\section{The lossless-motion assumption in charge-step travel limits}

\subsection{Model and undamped limits}

A movable electrode faces a fixed one across a rest gap $g$ and travels a distance $x$ towards it. The plates are rigid and parallel, fringing fields are left out, and the suspension is a linear spring of stiffness $k$. The rest capacitance is $C_0$, and a constant parasitic capacitance $C_p=pC_0$ lies in parallel. A total charge $q$ is placed on the pair at time zero, with the plate at rest at $x=0$, and stays fixed afterwards. Charge redistributes between the two capacitances without delay or loss.

With $u=x/g$ the electrostatic energy and the attractive force are
\begin{equation}
U_e=\frac{q^2}{2C_0}\,\frac{1-u}{1+p(1-u)},\qquad
F_e=-\frac{1}{g}\frac{dU_e}{du}=\frac{q^2}{2C_0g}\,\frac{1}{(1+p-pu)^2}.
\label{eq:force}
\end{equation}
The force grows with travel because charge moves from the parasitic capacitance to the actuator as the gap closes. Define
\begin{equation}
b=1+\frac1p,\qquad s=\frac{u}{b}=\frac{x}{bg},\qquad
\beta=\frac{q^2}{2C_0kg^2}\,\frac{p}{(1+p)^3}.
\label{eq:scaling}
\end{equation}
Let $m$ be the moving mass and measure time in units of $\sqrt{m/k}$. Without damping, the equation of motion becomes
\begin{equation}
\ddot s+s=\frac{\beta}{(1-s)^2}.
\label{eq:undamped}
\end{equation}
The parasitic ratio has dropped out. It survives in the length $bg$ that converts $s$ to travel, and in the conversion of $\beta$ to charge.

Equilibria satisfy $\beta=s(1-s)^2$. This function has its maximum $4/27$ at $s=1/3$; equilibria with $s<1/3$ are stable, and those with $1/3<s<1$ are unstable. The static limit is therefore
\begin{equation}
\left(\frac{x}{g}\right)_{\rm stat}=\frac13\left(1+\frac1p\right).
\label{eq:static}
\end{equation}

For the charge step, multiply Eq.~\eqref{eq:undamped} by $\dot s$ and integrate from rest:
\begin{equation}
\frac{\dot s^2}{2}=\frac{\beta s}{1-s}-\frac{s^2}{2}.
\label{eq:energy}
\end{equation}
A turning point at $s>0$ requires $\beta=s(1-s)/2$. The right-hand side has its maximum $1/8$ at $s=1/2$, so that
\begin{equation}
\left(\frac{x}{g}\right)_{\rm dyn}=\frac12\left(1+\frac1p\right).
\label{eq:dynamic}
\end{equation}
An instability inside the gap is absent when the limit is at or beyond $x=g$. This gives $p\le1/2$ for slow charging and $p\le1$ for the undamped step.

\subsection{Where the assumption enters}

The static limit uses a balance of forces at rest, to which a velocity-dependent force contributes nothing. The dynamic limit uses Eq.~\eqref{eq:energy}, which states that all electrostatic work not stored in the spring is kinetic energy. This is the step that assumes lossless motion.

To drop the assumption, add a damping force $c(x)\,dx/dt$ and write $c(x)=c_0w(s)$ with $w(0)=1$. With the quality factor $Q=\sqrt{km}/c_0$ of small motion about $x=0$ at zero charge, and $\eta=1/Q$, the equation of motion is
\begin{equation}
\ddot s+\eta\,w(s)\,\dot s+s=\frac{\beta}{(1-s)^2}.
\label{eq:damped}
\end{equation}
Let $v(s)$ be the speed on the first inward stroke. It obeys
\begin{equation}
v\frac{dv}{ds}=\frac{\beta}{(1-s)^2}-s-\eta wv .
\label{eq:stroke}
\end{equation}
A larger $\beta$ gives a larger $v$ at each $s$: two such curves cannot cross, because at a point of contact the curve with larger $\beta$ has the larger slope. The peak therefore rises with charge. At the threshold the plate neither turns back nor passes the unstable equilibrium. It creeps towards that equilibrium, whose position $s_c$ is the new travel limit.

\subsection{First correction}

Integrate Eq.~\eqref{eq:stroke} from $0$ to $s_c$, where $v$ vanishes at both ends, and insert the equilibrium condition $\beta_c=s_c(1-s_c)^2$. The result is
\begin{equation}
s_c^2\left(\frac12-s_c\right)=\eta\int_0^{s_c}w(s)\,v(s)\,ds .
\label{eq:exact}
\end{equation}
The right-hand side is positive, so damping lowers the peak limit below $s=1/2$. Since the unstable equilibria lie above $s=1/3$, the limit stays between the static and the undamped dynamic values.

For small $\eta$ and bounded $w$, Eq.~\eqref{eq:exact} shows that $s_c-1/2$ is of order $\eta$, and so is $\beta_c-1/8$. The squared speed then differs from its undamped threshold form by order $\eta$, and the speed by at most order $\eta^{1/2}$. The integral may thus be evaluated with the undamped speed, at the cost of a term of order $\eta^{3/2}$ in the energy loss. Setting $\beta=1/8$ in Eq.~\eqref{eq:energy} gives
\begin{equation}
v_0(s)=\frac{1-2s}{2}\sqrt{\frac{s}{1-s}},\qquad
J_w=\int_0^{1/2}w(s)\,v_0(s)\,ds .
\label{eq:v0}
\end{equation}
For a constant damping coefficient, $w=1$, the substitution $s=\sin^2\theta$ yields
\begin{equation}
J=\int_0^{\pi/4}\cos2\theta\,\sin^2\theta\,d\theta=\frac{4-\pi}{16}.
\label{eq:J}
\end{equation}

On the left of Eq.~\eqref{eq:exact}, $s_c^2\to1/4$ at leading order, hence $s_c=1/2-4\eta J_w$. The slope of $s(1-s)^2$ at $s=1/2$ is $-1/4$, so $\beta_c=1/8+\eta J_w$. For constant damping the travel limit becomes
\begin{equation}
\left(\frac{x}{g}\right)_{\rm dyn}=\frac12\left(1+\frac1p\right)
\left[1-\frac{4-\pi}{2Q}\right]+O(Q^{-3/2}).
\label{eq:result}
\end{equation}
Since $q\propto\sqrt\beta$, the threshold charge rises by the fraction $4\eta J=(4-\pi)/(4Q)$. The two signs belong together: the plate needs more charge to overcome the loss, and more charge moves the unstable equilibrium towards the rest position.

The condition for full-gap travel shifts as well. It reads $bs_c\ge1$, or $p\le s_c/(1-s_c)$, which for constant damping expands to
\begin{equation}
p\le1-\frac{4-\pi}{Q}+O(Q^{-3/2}).
\label{eq:pbound}
\end{equation}

\subsection{Peak at the undamped threshold charge}

The shift of the limit differs from the loss of travel at a given charge. Keep $\beta=1/8$ and switch on damping. The plate now turns where the remaining kinetic energy of the undamped motion equals the energy lost,
\begin{equation}
\frac{s(1-2s)^2}{8(1-s)}=\eta J_w+O(\eta^{3/2}).
\label{eq:turn}
\end{equation}
Near $s=1/2$ the left-hand side is $(1/2-s)^2/2$, and the peak is
\begin{equation}
s_{\rm peak}=\frac12-\sqrt{2\eta J_w}
\label{eq:sqrt}
\end{equation}
at leading order. The shortfall scales as $Q^{-1/2}$, whereas the limit itself moves as $Q^{-1}$. The undamped threshold charge remains on the safe side, because $\beta_c>1/8$.

\subsection{Settled range after a single step}

Consider a tunable filter that is used only after the motion has died out. For a charge just below threshold, the plate turns back before the unstable equilibrium and settles at the stable one with the same $\beta$. In the limit of weak damping, $s(1-s)^2=1/8$ has the stable root
\begin{equation}
s_0=\frac{3-\sqrt5}{4}.
\label{eq:settled}
\end{equation}
The slope of $s(1-s)^2$ at this root is $(5-\sqrt5)/8$. The rise of $\beta_c$ therefore extends the settled range to
\begin{equation}
s_{\rm set}=s_0+\frac{8\,\eta J_w}{5-\sqrt5}
\label{eq:setshift}
\end{equation}
at first order. Damping lowers the largest transient travel and raises the largest settled travel.

The charge parameter $\beta$ is plotted against the scaled travel $s$ for the equilibria and for the turning points of the undamped step; in these variables neither curve depends on $p$. The line at the undamped threshold $\beta=1/8$ crosses the equilibrium curve at the settled limit $s_0$ and at the peak limit $s=1/2$, where it also touches the maximum of the turning-point curve. Weak damping raises the threshold slightly above this line, so the two crossings with the equilibrium curve move towards each other.

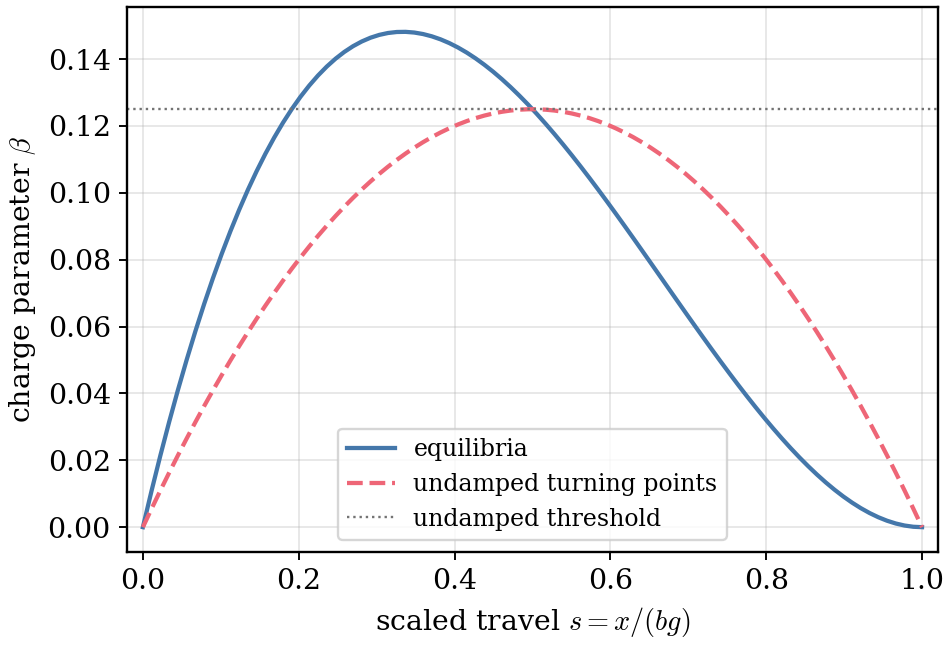

\subsection{Size in a charge-controlled optical filter}

Consider a model filter on a chip in which the movable electrode carries one mirror of a Fabry--Perot cavity. All its parameters are assumed: an electrode gap of 1500 nm, square electrodes of side 0.2 mm in vacuum permittivity, a stiffness of 10 N/m, a parasitic ratio $p=$ 2 and a quality factor $Q=$ 100. The conversion length is then $bg=$ 2250 nm, and the static limit of Eq.~\eqref{eq:static} lies at 750.0 nm.

With constant damping, the dynamic limit drops by 4.83 nm, or 0.429\% of its undamped value, and the threshold charge rises by 0.215\%. At the undamped threshold charge the peak falls short by 73.7 nm, which is more than the shift of the limit. For the same $Q$, Eq.~\eqref{eq:pbound} lowers the largest parasitic ratio for full-gap travel from 1 to 0.9914.

The value of $Q$ at rest does not fix the correction if the damping depends on the gap. Suppose that all damping comes from a gas film between the electrodes, treated as a thin, viscous, incompressible continuum without inertia. Reynolds' lubrication equation then gives a coefficient proportional to the inverse cube of the film thickness:
\begin{equation}
w(s)=\left(1-\frac{x}{g}\right)^{-3}=(1-bs)^{-3}.
\label{eq:film}
\end{equation}
For $p>1$ this weight is bounded up to $s=1/2$, as the expansion requires. At the assumed $p$, numerical integration of Eq.~\eqref{eq:v0} gives $J_w/J=$ 5.94. The first-order shifts grow by this factor at equal $Q$, as the table shows.

\begin{center}
\begin{tabular}{lccc}
\hline
Damping & Peak limit (nm) & Settled limit (nm) & Threshold charge (pC)\\
\hline
None (limit $Q\to\infty$) & 1125.0 & 429.7 & 4.234\\
Constant coefficient & 1120.2 & 433.2 & 4.243\\
Gas film, Eq.~\eqref{eq:film} & 1096.3 & 450.5 & 4.288\\
\hline
\end{tabular}
\end{center}

For the optical consequence, let the mirrors be an assumed 1550 nm apart at rest and approach each other by $x$. At normal incidence, in second order, and with mirror phases that add up to a multiple of $2\pi$ at each wavelength, the resonance wavelength equals the mirror spacing. The shortest settled wavelength reached by a single step is then 1120.3 nm in the undamped limit. Constant damping extends it downward by 3.49 nm, and the gas film by 20.8 nm.

These shifts can be compared with the width of the transmission line. For a finesse $\mathcal F$, the ratio of resonance spacing to full width at half maximum in frequency, a narrow second-order line at wavelength $\ell$ has the width $\ell/(2\mathcal F)$. With an assumed $\mathcal F=$ 300 this is 1.87 nm at the undamped edge of the range. In this model even the smaller of the two corrections moves the edge by more than one linewidth.